# Concentration cell with transference: when the salt is not alone

## Result and conventions

Two electrodes of the same metal M stand in solutions of one salt, $M_{\nu_+}X_{\nu_-}$, at molalities that differ slightly. Ion charges are $z_+>0$ and $z_-<0$, and $\nu=\nu_++\nu_-$. At zero current

$$\frac{dU}{d\ln(m\gamma)}=\frac{\nu RT\,t_-}{z_+\nu_+F}.$$

- $U$: potential of the electrode in the more concentrated solution minus that of the other.
- $\gamma$: mean activity coefficient of the salt.
- $t_i$: share of the current carried by ion $i$ at uniform composition, with fluxes taken relative to the solvent.

Premises: uniform temperature and pressure, one solvent, electrodes in equilibrium with $M^{z_+}$ and with no other couple, and **a binary electrolyte**. The last premise is dropped below.

System: copper electrodes in aqueous copper methanesulfonate, $\mathrm{Cu}X_2$, which also contains some of the acid $\mathrm{H}X$.

## Where the premise enters

**Electrode.** Equilibrium of $M\rightleftharpoons M^{z_+}+z_+e^-$ in two identical metals gives

$$F\,dU=\frac{d\tilde\mu_+}{z_+}.$$

Here $\tilde\mu$ is an electrochemical potential per mole. This step holds for any number of dissolved salts.

**Solution.** Take linear flux laws relative to the solvent, with Onsager symmetry:

$$N_i=-\sum_j L_{ij}\nabla\tilde\mu_j,\qquad L_{ij}=L_{ji}.$$

At uniform composition $\nabla\tilde\mu_j=z_jF\nabla\varphi$, where $\varphi$ is the potential in the solution, so

$$t_i=\frac{z_i\sum_jL_{ij}z_j}{\sum_{k,j}z_kL_{kj}z_j}.$$

Setting $\sum_i z_iN_i=0$ and using the symmetry gives

$$\sum_i\frac{t_i}{z_i}\,d\tilde\mu_i=0 .$$

This also holds for any number of ions.

**Binary step.** With two ions the sum has two terms, and $t_++t_-=1$. Electroneutrality of the salt, $z_+\nu_+=-z_-\nu_-$, and $d\mu_{\rm salt}=\nu_+d\tilde\mu_++\nu_-d\tilde\mu_-$ then give

$$F\,dU=\frac{t_-}{z_+\nu_+}\,d\mu_{\rm salt},\qquad d\mu_{\rm salt}=\nu RT\,d\ln(m\gamma).$$

The premise has been used twice:

1. No third ion contributes to the zero-current sum.
2. The anion molality is $\nu_-m$, so one variable fixes the composition.

## Three ions

Let $A=\mathrm{Cu}X_2$ and $B=\mathrm{H}X$, with

$$d\mu_A=d\tilde\mu_{\rm Cu}+2\,d\tilde\mu_X,\qquad d\mu_B=d\tilde\mu_{\rm H}+d\tilde\mu_X .$$

Write $d\tilde\mu_{\rm Cu}=2F\,dU$. Then

$$d\tilde\mu_X=\tfrac12d\mu_A-F\,dU,\qquad d\tilde\mu_{\rm H}=d\mu_B-\tfrac12d\mu_A+F\,dU .$$

Insert these in the zero-current sum and use $t_{\rm Cu}+t_X+t_{\rm H}=1$:

$$\boxed{F\,dU=\tfrac12(t_X+t_{\rm H})\,d\mu_A-t_{\rm H}\,d\mu_B}$$

For $t_{\rm H}=0$ this is the binary result with $z_+\nu_+=2$.

## Model for the correction

Assumptions:

- Salt and acid are fully dissociated into $\mathrm{Cu}^{2+}$, $\mathrm{H}^+$ and $X^-$, and no other ions are present.
- Activity coefficients are 1.
- $L_{ij}=\delta_{ij}D_ic_i/RT$, with concentrations $c_i$ proportional to molalities.

Let $m$ be the copper molality and $a$ the acid molality. The anion molality is $2m+a$. With

$$\Sigma=4D_{\rm Cu}m+D_X(2m+a)+D_{\rm H}a$$

the transference numbers are

$$t_X=\frac{D_X(2m+a)}{\Sigma},\qquad t_{\rm H}=\frac{D_{\rm H}a}{\Sigma}.$$

Define the dimensionless slope $S=(F/RT)\,dU/d\ln m$. Without acid,

$$S_0=\tfrac32t_0,\qquad t_0=\frac{D_X}{2D_{\rm Cu}+D_X}.$$

## Case 1: the same acid molality on both sides

At fixed $a$,

$$\frac{d\mu_A}{RT\,d\ln m}=\frac{6m+a}{2m+a},\qquad \frac{d\mu_B}{RT\,d\ln m}=\frac{2m}{2m+a}.$$

The boxed equation becomes

$$S=\frac{D_X(6m+a)+D_{\rm H}a}{2\Sigma}=\frac12+\frac{2(D_X-D_{\rm Cu})m}{\Sigma}.$$

With $\varepsilon=a/m$,

$$S=\frac12+\frac{S_0-\frac12}{1+\kappa\varepsilon},\qquad \kappa=\frac{D_X+D_{\rm H}}{4D_{\rm Cu}+2D_X}.$$

The first correction is

$$\boxed{\delta S=-\left(S_0-\tfrac12\right)\kappa\,\varepsilon}$$

**Reading the terms.** Since $d\tilde\mu_{\rm Cu}=RT\,d\ln m+2F\,d\varphi$, the electrode step gives

$$S=\frac12+\frac{F}{RT}\frac{d\varphi}{d\ln m}.$$

The $\tfrac12$ is the Nernst term of the electrodes. The rest is the potential difference in the solution, and the acid acts on this part.

- For $D_X>D_{\rm Cu}$ the acid lowers the slope. For $D_X<D_{\rm Cu}$ it raises it.
- For $D_X=D_{\rm Cu}$ the correction vanishes at every $\varepsilon$.
- For $\varepsilon\to\infty$, $S\to\tfrac12$, and the slope no longer depends on any transference number.

**Effect on the transference number.** Someone who applies the binary formula to this cell infers $t_{\rm app}=\tfrac23S$. To first order

$$t_{\rm app}-t_0=-\left(t_0-\tfrac13\right)\kappa\,\varepsilon .$$

## Case 2: both solutions diluted from one stock

Now $\varepsilon$ is equal on both sides, and $a$ changes with $m$. Then $d\mu_A=3RT\,d\ln m$ and $d\mu_B=2RT\,d\ln m$, so

$$S=\tfrac32t_X-\tfrac12t_{\rm H}.$$

Expansion in $\varepsilon$ gives

$$\delta S=\left[\frac{3D_X-D_{\rm H}}{2(4D_{\rm Cu}+2D_X)}-S_0\kappa\right]\varepsilon .$$

The acid molality now also differs between the two solutions. At the same $m$ and $a$, this contributes the further term $(D_X-D_{\rm H})a/\Sigma$ to the $S$ of case 1, which is negative for $D_{\rm H}>D_X$. The way the two solutions are prepared therefore belongs to the correction.

## Size in the copper cell

Conditions: 298.15 K, copper molality 0.1 mol/kg, acid molality 0.005 mol/kg, hence $\varepsilon=$ 0.05.

Assumed diffusion coefficients of the model:

- $D_{\rm Cu}=$ 7 × 10⁻¹⁰ m²/s
- $D_X=$ 1.3 × 10⁻⁹ m²/s
- $D_{\rm H}=$ 9 × 10⁻⁹ m²/s

These give $t_0=$ 0.481, $S_0=$ 0.722 and $\kappa=$ 1.91. The acid-free slope $dU/d\ln m$ is 18.6 mV.

**Case 1.** The first correction to the slope is −0.545 mV, or −2.93 %. The full model expression gives −0.497 mV. The two differ by the factor $1+\kappa\varepsilon=$ 1.10.

**Case 2.** The first correction is −2.38 mV, or −12.8 %. It is 4.36 times that of case 1.

The plot below shows the slope $S$ against $\varepsilon$ for both cases, in full and to first order, with the diffusion coefficients fixed at the values listed above. In case 1 the full slope stays above the Nernst term $\tfrac12$ over the plotted range, whereas in case 2 it falls below it. In both cases the first-order line overstates the decrease, and the gap to the full curve widens with $\varepsilon$.

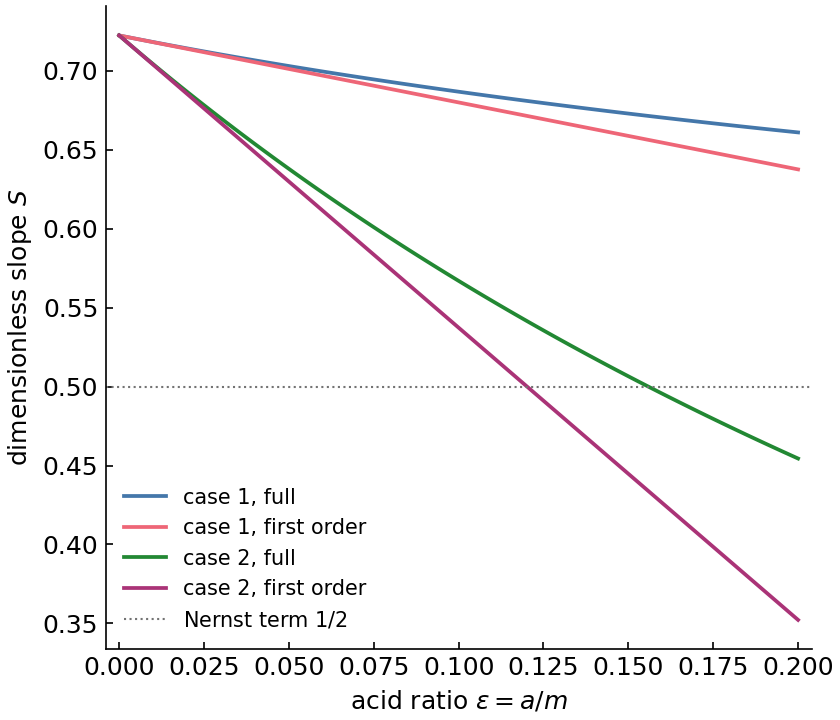

Relative first corrections at other acid contents, with the full expression for case 1 alongside:

| $\varepsilon$ | case 1, first order (%) | case 1, full (%) | case 2, first order (%) |
|---|---|---|---|
| 0.01 | −0.587 | −0.576 | −2.56 |
| 0.0500 | −2.93 | −2.68 | −12.8 |
| 0.2 | −11.7 | −8.50 | −51.2 |

**Three transference numbers.** In case 1 at $\varepsilon=$ 0.05:

- anion in the acid-free solution: $t_0=$ 0.481
- value inferred with the binary formula, from the full $S$: $t_{\rm app}=$ 0.469
- anion in the solution with acid: $t_X=$ 0.451

The inferred value lies between the other two and equals neither.

**Acid limit.** To keep the first-order shift of $t_{\rm app}$ in case 1 within 1 % of $t_0$, the model requires $\varepsilon\le$ 0.0170. At the stated copper molality this is 1.70 mmol/kg of acid.

## A finite cell

Let the copper molalities be $m_1<m_2$, with acid molality $a$ on both sides. Let the junction consist of mixtures of the two end solutions in all proportions. Every mixture then has acid molality $a$, and case 1 can be integrated:

$$U=\frac{RT}{F}\left[\frac12\ln\frac{m_2}{m_1}+\left(S_0-\frac12\right)\ln\frac{m_2+\kappa a}{m_1+\kappa a}\right].$$

To first order in $a$, the change from the acid-free cell is

$$\delta U=-\frac{RT}{F}\left(S_0-\frac12\right)\kappa a\left(\frac1{m_1}-\frac1{m_2}\right).$$

For $m_1=$ 0.1 mol/kg, $m_2=$ 0.2 mol/kg and $a=$ 0.005 mol/kg:

- acid-free voltage: 12.9 mV
- first correction: −0.272 mV
- voltage from the full expression: 12.6 mV

The factor $1/m_1-1/m_2$ gives the dilute end the larger weight, because a fixed acid molality is a larger fraction of the salt there.

## Summary

- The binary premise removes the third term from the zero-current sum and ties the anion molality to that of the metal ion.
- With equal acid molality on both sides, the first correction is $-(S_0-\tfrac12)\kappa\varepsilon$. It moves the slope toward the Nernst value $\tfrac12$.
- With both solutions diluted from one stock, the gradient of acid molality contributes a further term. In the model copper cell the correction is then larger.